TEXTURE-WEIGHTED ELASTIC AVERAGES FOR CUBIC CRYSTALLITES

The averaged stiffnesses of a metal film depend on its texture, the distribution of its grain orientations. For cubic grains the texture enters these averages through a few numbers. The problems below derive them and then evaluate a sputtered gold film with ⟨111⟩ axes near its normal.

Conventions

Sample axes are 1, 2, 3, with 3 along the film normal. C11, C12, C44 and S11, S12, S44 are the stiffnesses and compliances of one cubic crystallite in its cube axes, in Voigt notation with engineering shear strains. Angle brackets ⟨…⟩ around a quantity denote its volume-weighted average over orientations; ⟨C33⟩ is thus an averaged stiffness in sample axes. Around three digits, as in ⟨111⟩, they denote a family of crystal directions. Two combinations measure the cubic anisotropy:

c = C11 − C12 − 2C44
S0 = S11 − S12 − S44/2

The grains are linear elastic, perfectly bonded and free of voids.

PROBLEM 1. One crystallite, one direction

A unit vector u has components n1, n2, n3 along the cube axes. Find the longitudinal stiffness C(u), which is the normal stress per unit normal strain along u when no other strain is present. Find also Young's modulus E(u) for uniaxial stress along u.

Solution

Let a1, a2, a3 be unit vectors along the cube axes. The cubic stiffness tensor is

C_ijkl = C12 δij δkl + C44 (δik δjl + δil δjk) + c Σp a_pi a_pj a_pk a_pl.

The first two terms are isotropic. The last adds c to each of the three cube-axis stiffnesses C1111, C2222 and C3333, which restores C11. Contracting all four indices with u gives

C(u) = C12 + 2C44 + c (n1⁴ + n2⁴ + n3⁴).

Define

Γ = n1²n2² + n2²n3² + n3²n1².

Squaring n1² + n2² + n3² = 1 gives n1⁴ + n2⁴ + n3⁴ = 1 − 2Γ. Therefore

C(u) = C11 − 2cΓ.

The compliance tensor has the same form, with S12 in place of C12, S44/4 in place of C44 and S0 in place of c. The quarter comes from the engineering shear strains. The same contraction gives

1/E(u) = S11 − 2S0Γ.

Γ is zero along a cube axis. Since the three squares sum to 1, the sum of their squares is at least 1/3, so Γ is at most 1/3. That value is reached when the three squares are equal, which is a ⟨111⟩ direction.

PROBLEM 2. The coefficient W400

Express ⟨Γ3⟩, the average of Γ for u along sample axis 3, by a coefficient of the orientation distribution in Roe's normalisation.

Solution

Let θ and ψ be the polar and azimuthal angles of the crystallite's Z axis in the sample frame, φ the rotation about Z, and ξ = cos θ. Roe's distribution w(ξ, ψ, φ) integrates to 1 over −1 ≤ ξ ≤ 1 and over full turns of ψ and φ. Its expansion is

w = Σ W_lmn Z_lmn(ξ) exp(−imψ) exp(−inφ),

where each Z_lmn has unit square integral over ξ. Multiplying by Z_lm0 exp(imψ) and integrating isolates one coefficient:

W_lm0 = ⟨Z_lm0(ξ) exp(imψ)⟩/(4π²).

For l = 4 and m = 0, Z400 = (3/√2) P4(ξ), with the Legendre polynomial P4(x) = (35x⁴ − 30x² + 3)/8. Hence

⟨P4(cos θ)⟩ = (4√2 π²/3) W400.

Cubic symmetry makes the three cube axes equivalent, so any of them may be called Z. The average of P4(cos θ) then equals the average of [P4(n1) + P4(n2) + P4(n3)]/3. For one crystallite this bracketed mean is

[35(1 − 2Γ) − 30 + 9]/24 = (7/12)(1 − 5Γ).

Solving for the average of Γ:

⟨Γ3⟩ = 1/5 − (12/35)⟨P4(cos θ)⟩ = 1/5 − (16/35)√2 π² W400.

With random orientations ⟨P4⟩ = 0, so W400 = 0 and ⟨Γ3⟩ = 1/5.

PROBLEM 3. The other sample axes

Let the texture have orthorhombic sample symmetry, meaning twofold rotation axes along 1, 2 and 3. Find ⟨Γ1⟩ and ⟨Γ2⟩ for the two in-plane axes, and show which coefficients determine every averaged stiffness.

Solution

The argument of Problem 2 holds for any sample direction u: ⟨Γ⟩ = 1/5 − (12/35)⟨P4(Z·u)⟩, with Z the unit vector along the crystallite's Z axis. For u in the film plane at azimuth η, the addition theorem of spherical harmonics expands P4(Z·u) in the functions Z4m0(ξ) cos m(ψ − η).

The twofold axis along 3 removes odd m. The one along 1 sends ψ to −ψ and ξ to −ξ. Since Z4m0 is even in ξ for even m, the averages with sin mψ vanish. What remains is

⟨P4(Z·u)⟩ = (8π²/9)[Z400(0) W400 + 2Z420(0) W420 cos 2η + 2Z440(0) W440 cos 4η].

The two further functions, with their signs fixed here, are

Z420 = (3√5/8)(7ξ² − 1)(1 − ξ²)
Z440 = (3√35/16)(1 − ξ²)².

At ξ = 0 the three functions equal 9/(8√2), −3√5/8 and 3√35/16. Setting η = 0 for axis 1 and η = 90° for axis 2 gives

⟨Γ1⟩ = 1/5 − (6/35)√2 π² [W400 − (2√10/3) W420 + (√70/3) W440]
⟨Γ2⟩ = 1/5 − (6/35)√2 π² [W400 + (2√10/3) W420 + (√70/3) W440].

Now let T_ijkl be the average of Σp a_pi a_pj a_pk a_pl. Problem 1 gives T1111 = 1 − 2⟨Γ1⟩, and likewise for axes 2 and 3. Because each a_p is a unit vector and the three are orthogonal, T1111 + T1122 + T1133 = 1, with similar sums for the other axes. These three equations have the solution

T1122 = ⟨Γ1⟩ + ⟨Γ2⟩ − ⟨Γ3⟩,

and cyclic permutations. Components in which an index occurs an odd number of times vanish by the twofold axes. The whole tensor T is therefore fixed by W400, W420 and W440. No coefficient of order above 4 enters, because T is of fourth degree in the direction cosines.

PROBLEM 4. Voigt and Reuss limits

Write the averaged stiffnesses for uniform strain and Young's modulus along axis 3 for uniform stress. For a fibre texture, whose distribution is unchanged by any rotation about axis 3, find Young's modulus along 3 in the uniform-strain limit too.

Solution

In the Voigt limit every grain has the same strain, so the mean stress follows from the averaged stiffness tensor. Averaging Problem 1 gives

⟨C33⟩ = C11 − 2c⟨Γ3⟩ = C11 − 2c[1/5 − (16/35)√2 π² W400].

The in-plane stiffnesses ⟨C11⟩ and ⟨C22⟩ follow with ⟨Γ1⟩ and ⟨Γ2⟩. The mixed and shear terms use T, for example

⟨C12⟩ = C12 + c T1122
⟨C66⟩ = C44 + c T1122.

In the Reuss limit every grain has the same stress, so the compliances are averaged:

1/E3(Reuss) = S11 − 2S0⟨Γ3⟩.

For the fibre texture, W420 = W440 = 0 and ⟨Γ1⟩ = ⟨Γ2⟩. Then T1133 = ⟨Γ3⟩, and

⟨C13⟩ = C12 + c⟨Γ3⟩
⟨C11⟩ + ⟨C12⟩ = C11 + C12 − c⟨Γ3⟩.

Apply a normal strain e3 and let the sides move freely. Zero lateral stress requires (⟨C11⟩ + ⟨C12⟩)e1 + ⟨C13⟩e3 = 0, with e1 the lateral strain. Inserting e1 into the normal stress ⟨C33⟩e3 + 2⟨C13⟩e1 and dividing by e3 gives

E3(Voigt) = ⟨C33⟩ − 2⟨C13⟩²/(⟨C11⟩ + ⟨C12⟩).

By Hill's theorem, the effective Young's modulus of a representative volume lies between E3(Reuss) and E3(Voigt).

⟨C33⟩ and E3 answer different questions. The first applies when the film is held laterally, the second when its sides are free.

PROBLEM 5. A 111 fibre texture with spread

In a volume fraction 1 − r of the film, each grain has a ⟨111⟩ axis at an angle β from the normal. The density per solid angle is proportional to cos^N β for 0 ≤ β ≤ 90°. Rotations about the film normal and about the grain's own ⟨111⟩ axis are uniformly distributed. The remaining fraction r is random. Find W400.

Solution

A cube axis makes an angle with ⟨111⟩ whose cosine is 1/√3, and P4(1/√3) = −7/18. At fixed β, the addition theorem averaged over rotation about the ⟨111⟩ axis gives

⟨P4(cos θ)⟩ at fixed β = −(7/18) P4(cos β).

The spread now needs the average of P4(x) with weight x^N, where x = cos β runs from 0 to 1. The moments are ⟨x²⟩ = (N + 1)/(N + 3) and ⟨x⁴⟩ = (N + 1)/(N + 5). Inserting them into P4 and collecting terms gives

p = ⟨P4(cos β)⟩ = N(N − 2)/[(N + 3)(N + 5)].

The random part contributes zero. With the texture strength q = (1 − r)p, Problem 2 gives

W400 = −7q/(24√2 π²)
⟨Γ3⟩ = 1/5 + 2q/15.

A perfect fibre has q = 1 and ⟨Γ3⟩ = 1/3, the ⟨111⟩ value of Problem 1. If b is the tilt at which the density has fallen to half its peak, cos^N b = 1/2 and

N = ln(1/2)/ln(cos b).

PROBLEM 6. The sputtered gold film

Evaluate ⟨C33⟩ and both limits of E3 for a gold film with an assumed half-width b = 6 degrees and an assumed random fraction r = 0.1. Compare it with random and perfectly textured films.

Solution

The compiled room-temperature constants of gold listed by D. N. Blaschke are C11 = 192.44 GPa, C12 = 162.98 GPa and C44 = 42 GPa. They give

c = −54.5 GPa.

Inverting the cubic stiffness matrix gives the compliances:

S11 = (C11 + C12)/[(C11 − C12)(C11 + 2C12)] = 23.3 per TPa
S12 = −C12/[(C11 − C12)(C11 + 2C12)] = −10.7 per TPa
S44 = 1/C44 = 23.8 per TPa
S0 = 22.0 per TPa.

Since c is negative and S0 positive, a larger ⟨Γ3⟩ raises ⟨C33⟩ and E3(Reuss).

The texture follows from Problem 5:

N = 126
p = 0.925
q = 0.832
W400 = −0.0174
⟨Γ3⟩ = 0.311.

For the averaged stiffness along the normal,

⟨C33⟩ = C11 − 2c⟨Γ3⟩ = 226.4 GPa.

For Young's modulus, ⟨C13⟩ = 146.0 GPa, and the formulas of Problem 4 give

E3(Reuss) = 104.5 GPa
E3(Voigt) = 111.8 GPa.

The same formulas with ⟨Γ3⟩ = 1/5 and 1/3 complete the comparison, in GPa:

Texture | ⟨C33⟩ | E3(Reuss) | E3(Voigt)
Random | 214.3 | 69.17 | 88.00
Film model | 226.4 | 104.5 | 111.8
Perfect 111 fibre | 228.8 | 116.6 | 116.6

In the perfect fibre the two limits of E3 coincide. Each grain is loaded along its threefold axis and contracts equally in all lateral directions, so all grains can share the same stress and the same strain.

For the film model the Voigt value exceeds the Reuss value by 7.0 percent. For the random aggregate the excess is 27 percent. The texture thus narrows the interval as well as moving it upward. The lower limit of the film model even lies above the upper limit of the random aggregate, so a random-grain modulus would underestimate the stiffness of this model film along its normal.

The comparison of the film's lower limit with the upper limit of the random aggregate is extended here to other half-widths, with both limits of E3 plotted against b for gold at a fixed random fraction r = 0.1. As b grows, both limits fall and the interval between them widens. The Reuss limit lies above the random aggregate's Voigt limit of 88.00 GPa at the film model's b = 6 degrees, but drops below it for broader textures.

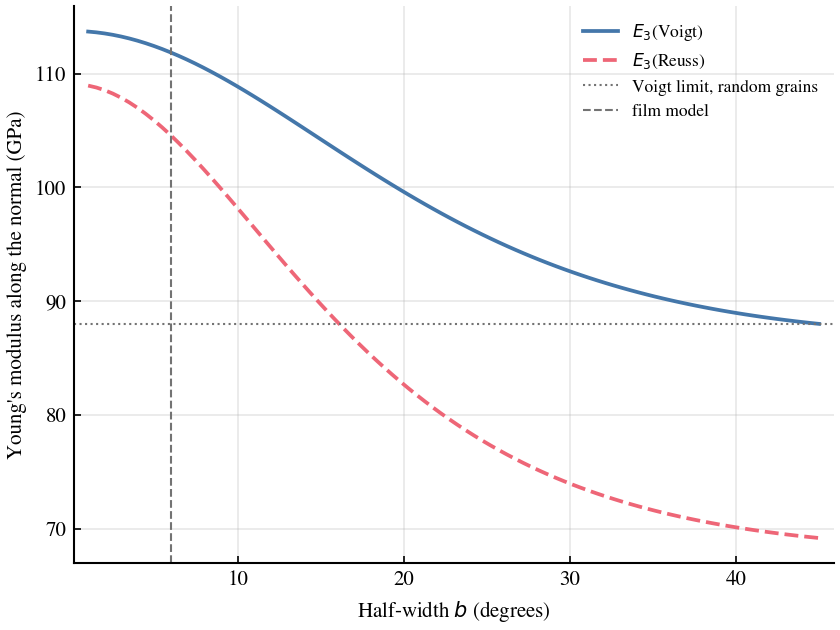

